# Wedge angle left by finite selectivity in a lateral SiGe recess

> A SiGe layer recedes laterally at the constant rate $v$ while the exposed Si etches isotropically at $v/S$, with $S>1$. Each Si face then acquires the wedge angle $\theta=\arcsin(1/S)$. After a recess of length $R$, the plane of the face lies at the normal distance $R/S$ from the original mouth edge. If the Si sidewall is etched too, the surviving part of the face ends at the normal loss $R/(S+1)$.

The comments below are attached to the phrases of this statement, in order.

## 1. "A SiGe layer recedes … while the exposed Si etches"

**Geometry.** Take the cross-section perpendicular to the length of a Si sheet of width $W$ and thickness $H$. The Si fills the rectangle $0<x<W$, $0<y<H$. One SiGe layer lies below it ($y<0$) and another above it ($y>H$), both of width $W$. The etchant stands at $x<0$ and $x>W$ from time $t=0$. The point $(0,0)$ is the original mouth edge of the lower recess on the left, $x$ measures depth into the recess, and $y$ measures depth into the Si.

**Premises.**

1. In each SiGe layer the left front is a vertical line at $x=vt$ and the right front a vertical line at $x=W-vt$, until they meet at $x=W/2$.
2. An exposed Si surface moves along its own normal at the speed $v/S$, whatever its orientation, position and age. The number $S>1$ is constant.
3. A point of Si is removed at the earliest time at which an etch front, started at any exposed point of the original Si boundary and travelling at $v/S$, can reach it.

Premise 3 is Huygens' construction. It is needed in addition to premise 2 because a normal speed says nothing at an edge, where the surface has no single normal.

The angle $\theta$ is measured between the etched Si face and the original Si/SiGe interface. The recess length $R=vt$ is measured along that interface from the original mouth edge.

## 2. "Each Si face then acquires the wedge angle": the short argument

Suppose first that the etched face is a plane which ends at the SiGe front. Its tip moves along $x$ at the speed $v$. The normal of the plane makes the angle $\theta$ with the $y$ axis, so the component of the tip velocity along this normal is $v\sin\theta$. A plane that keeps its orientation and passes through the tip moves along its normal at this same speed. Premise 2 sets that speed to $v/S$:

$$v\sin\theta=\frac vS\quad\Longrightarrow\quad \sin\theta=\frac1S .$$

The gap in this argument is the word "suppose". It finds the angle of a plane without showing that the face is one. Comments 3 and 4 supply the proof.

## 3. Why the face is a plane: the removal time of a Si point

Consider the left half of the sheet and the lower face. The face point $(u,0)$ with $0\le u\le W/2$ becomes exposed at the time $u/v$. The straight path from it to a Si point $(x,y)$ has the length $\sqrt{(x-u)^2+y^2}$ and stays inside the rectangle, because a rectangle is convex. The front started at $(u,0)$ therefore arrives at the time $g(u)/v$, with

$$g(u)=u+S\sqrt{(x-u)^2+y^2}.$$

The first term is the wait for exposure, and the second is the travel through Si. Premise 3 asks for the smallest value of $g$. Its derivatives are

$$g'(u)=1-\frac{S(x-u)}{\sqrt{(x-u)^2+y^2}},\qquad g''(u)=\frac{S\,y^2}{\left[(x-u)^2+y^2\right]^{3/2}}>0 .$$

Since $g$ is convex, a zero of $g'$ is its minimum. The condition $g'(u)=0$ reads

$$S(x-u)=\sqrt{(x-u)^2+y^2},$$

which requires $u<x$. Squaring gives $(S^2-1)(x-u)^2=y^2$, and the root with $u<x$ is

$$u^*=x-\frac{y}{\sqrt{S^2-1}} .$$

At this point the path length is $S(x-u^*)=Sy/\sqrt{S^2-1}$. Insertion into $g$ gives

$$g(u^*)=x-\frac{y}{\sqrt{S^2-1}}+\frac{S^2y}{\sqrt{S^2-1}}=x+y\sqrt{S^2-1}.$$

If $u^*\ge0$, the lower face thus removes the point at the time

$$T_{\text{face}}(x,y)=\frac{x+y\sqrt{S^2-1}}{v}.$$

This expression is linear in $x$ and $y$, so its level lines are straight. That is why the face is a plane.

**The role of $S>1$.** For $S\le1$ and $y>0$, the fraction in $g'$ stays below 1 and $g'$ has no zero. The interior minimum, and with it the wedge plane, then does not exist.

**The sources on the right.** A face point with $u>W/2$ is exposed at $(W-u)/v$. Its mirror image at $W-u$ is exposed at the same time and is no farther from a Si point with $x\le W/2$. The sources on the right therefore never arrive before those on the left.

## 4. "$\theta=\arcsin(1/S)$": reading the angle off the level lines

At the time $t=R/v$ the face is the line $T_{\text{face}}=t$, that is

$$y(x)=\frac{R-x}{\sqrt{S^2-1}} .$$

It starts at the SiGe front, where $x=R$ and $y=0$, and deepens towards the mouth. Its slope has the magnitude

$$\tan\theta=\frac1{\sqrt{S^2-1}} .$$

Hence

$$\sin\theta=\frac{\tan\theta}{\sqrt{1+\tan^2\theta}}=\frac1S,\qquad \cos\theta=\frac{\sqrt{S^2-1}}{S}.$$

The angle contains neither $t$ nor $v$. The wedge grows longer while its angle stays the same.

**The normal speed.** The gradient of $T_{\text{face}}$ has the components $1/v$ and $\sqrt{S^2-1}/v$, and so the magnitude $S/v$. The speed of a level line along its normal is the reciprocal of this magnitude, $v/S$, as premise 2 demands.

**The same result from circles.** At time $t$ the front started at $(u,0)$ is an arc of radius $(R-u)/S$. Its centre is at the distance $R-u$ from the tip $(R,0)$. The tangent from the tip to this circle makes an angle with the interface whose sine is radius over distance, which is $1/S$ for every $u$. All the circles share one tangent, and this tangent is the etched face.

## 5. Why the angle is not $\arctan(1/S)$

A face point at $x$ has been exposed for the time $(R-x)/v$. Multiplying this by $v/S$ gives a depth $(R-x)/S$, and a slope $1/S$ would follow. The faulty step is to treat $v/S$ as a speed along $y$. It is a speed along the tilted normal.

A plane tilted by $\theta$ and moving at $v/S$ along its normal cuts a fixed vertical line at a point that moves at $(v/S)/\cos\theta$. With this speed, the slope obeys

$$\tan\theta=\frac{1}{S\cos\theta},$$

and multiplication by $\cos\theta$ restores $\sin\theta=1/S$. The two candidate angles differ at third order in $1/S$:

$$\arcsin\frac1S-\arctan\frac1S=\frac{1}{2S^3}+\dots$$

This follows from $\arcsin z=z+z^3/6+\dots$ and $\arctan z=z-z^3/3+\dots$ with $z=1/S$.

## 6. "The normal distance $R/S$ from the original mouth edge"

The plane passes through the tip, which is at the distance $R$ from the mouth edge, and makes the angle $\theta$ with the line joining the two points. The perpendicular from the mouth edge to the plane therefore has the length

$$R\sin\theta=\frac RS .$$

The foot of this perpendicular is at

$$x=\frac RS\sin\theta=\frac R{S^2},\qquad y=\frac RS\cos\theta .$$

Whether Si is left at the foot depends on the sidewall of the sheet.

**Sidewall covered by an inert film.** Let the film leave the SiGe open, and let $H>2R/S$. Si points with $x<y\tan\theta$ have $u^*<0$. Since $g$ is convex, its smallest value on $u\ge0$ is then at $u=0$, and the removal time is $S\sqrt{x^2+y^2}/v$. The etched surface in this sector is an arc of radius $R/S$ about the mouth edge. It joins the plane at the foot of the perpendicular. The normal loss is $R/S$ everywhere on the arc, and the depth straight above the mouth edge is $R/S$ as well, not $R\tan\theta$.

**Sidewall open.** This is the case of a sheet released from both sides in the geometry of comment 1, and comment 7 treats it.

## 7. "The surviving part of the face ends at the normal loss $R/(S+1)$"

The open sidewall $x=0$ is exposed from $t=0$. The sidewall point nearest to $(x,y)$ is $(0,y)$, so the sidewall removes $(x,y)$ at the time

$$T_{\text{side}}=\frac{Sx}{v}.$$

In the sector $x<y\tan\theta$ the mouth edge would need the time $S\sqrt{x^2+y^2}/v$, which is longer. The sidewall therefore wins there, and the arc of comment 6 does not appear. In that sector $T_{\text{face}}$ is also larger than $T_{\text{side}}$: from $y>x\sqrt{S^2-1}$ follows $x+y\sqrt{S^2-1}>S^2x>Sx$. One formula thus covers both sectors:

$$T=\min(T_{\text{side}},\,T_{\text{face}}).$$

The Si left at time $t$ satisfies both $x>R/S$ and $x+y\sqrt{S^2-1}>R$. The two boundary lines meet in a sharp corner at $x_c=R/S$ and

$$y_c=\frac{R-R/S}{\sqrt{S^2-1}}=\frac RS\,\frac{S-1}{\sqrt{(S-1)(S+1)}}=\frac RS\sqrt{\frac{S-1}{S+1}} .$$

The front that reaches this corner from below started at

$$u_c=x_c-\frac{y_c}{\sqrt{S^2-1}}=\frac RS-\frac{R}{S(S+1)}=\frac{R}{S+1}.$$

The normal loss is the path length travelled from there:

$$\ell_c=\frac{R-u_c}{S}=\frac{R}{S+1}.$$

Along the surviving face the normal loss $(R-u)/S$ grows from zero at the tip to $R/(S+1)$ at the corner. The value $R/S$ belongs to the sidewall, and to the distance between the plane and the original mouth edge. The foot of that perpendicular, at $x=R/S^2$, lies in front of the receded sidewall at $x=R/S$, where the Si is gone.

## 8. Why the lost Si opens no second path to the SiGe

Premise 1 lets the etchant reach the SiGe at its vertical front. This would be inconsistent if the Si above the intact SiGe were removed first. By comment 7, Si removed by the time $t$ satisfies $Sx\le vt$ or $x+y\sqrt{S^2-1}\le vt$. For $y>0$ each condition implies $x<vt$. The removed Si therefore lies over SiGe that is already gone, and the premises are compatible.

## 9. Full release: both faces and both sides together

The fronts meet at $t=W/(2v)$, so full release means

$$R=\frac W2 .$$

The upper face follows from the lower one by replacing $y$ with $H-y$, and the right half by replacing $x$ with $W-x$. The earliest arrival decides, so the Si that is left is the part spared by all the fronts. If $H>2y_c$, its thickness in the left half is

$$h(x)=H-2(R-x)\tan\theta,\qquad \frac RS\le x\le R .$$

At the moment of release the thickness at mid-width is still $H$. The edge thickness and the remaining width are

$$h_c=H-\frac{2R}{S}\sqrt{\frac{S-1}{S+1}},\qquad W'=W-\frac{2R}{S}=W\left(1-\frac1S\right).$$

For the remaining cross-section, write $a=R(1-1/S)$ for the length of one half. Then $a\tan\theta=y_c$, and

$$A=2\int_{R/S}^{R}h(x)\,dx=2\left(Ha-a^2\tan\theta\right)=2a\,(H-y_c).$$

**Etching beyond release.** Let the Si continue to etch at $v/S$ for $t>W/(2v)$. In the left half $u^*\le x\le W/2$ still holds, so $T_{\text{face}}$ and the angle $\theta$ remain valid. The ridge at mid-width then has the depth

$$y\!\left(\tfrac W2\right)=\left(vt-\tfrac W2\right)\tan\theta$$

on each face, as long as the fronts from above and below have not met. It sinks at $v\tan\theta=(v/S)/\cos\theta$, which is faster than $v/S$, because it is the intersection of two planes that both move along tilted normals.

## 10. Numerical illustration: release of a nanosheet from both sides

The model sheet is 50 nm wide, with open sidewalls. Its thickness is assumed to be 8 nm and the selectivity is assumed to be $S=$ 20. The results belong to this model, and the rate $v$ is not needed. Etching stops at the moment of release, so $R=W/2=$ 25 nm.

| Quantity | Formula | Value |
|---|---|---|
| Wedge angle of each face | $\arcsin(1/S)$ | 2.87° |
| Distance from mouth edge to plane, and loss of each sidewall | $R/S$ | 1.25 nm |
| Normal loss of the face at the corner | $R/(S+1)$ | 1.19 nm |
| Vertical loss of the face at the corner | $y_c$ | 1.19 nm |
| Edge thickness | $h_c=H-2y_c$ | 5.62 nm |
| Remaining width | $W(1-1/S)$ | 47.5 nm |
| Remaining cross-section | $2a(H-y_c)$ | 324 nm² |

The edge thickness is positive, so the condition $H>2y_c$ is met. The sheet keeps its full thickness of 8 nm at mid-width and tapers to 5.62 nm at its edges. Of the original cross-section $WH$, the release removes 19.1 percent.

The edge thickness climbs steeply at low selectivity and then flattens towards the original thickness $H$. The curves show $h_c$ at the moment of release against $S$ for three sheet widths $W$, with $H=$ 8 nm held fixed. At equal selectivity the wider sheet has the thinner edge, because its recess must run farther before release.

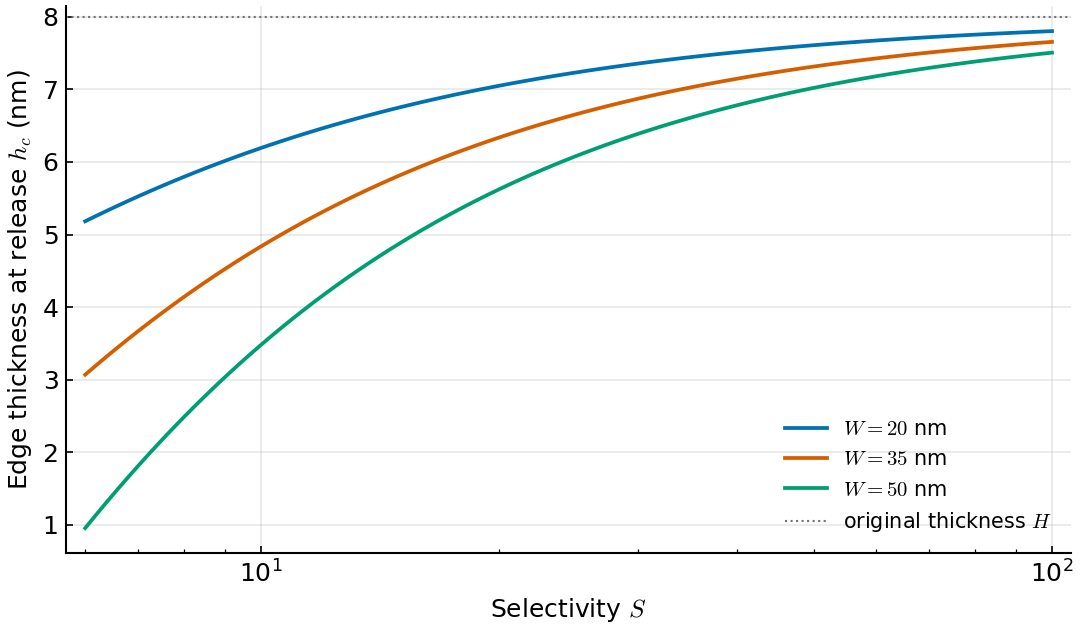

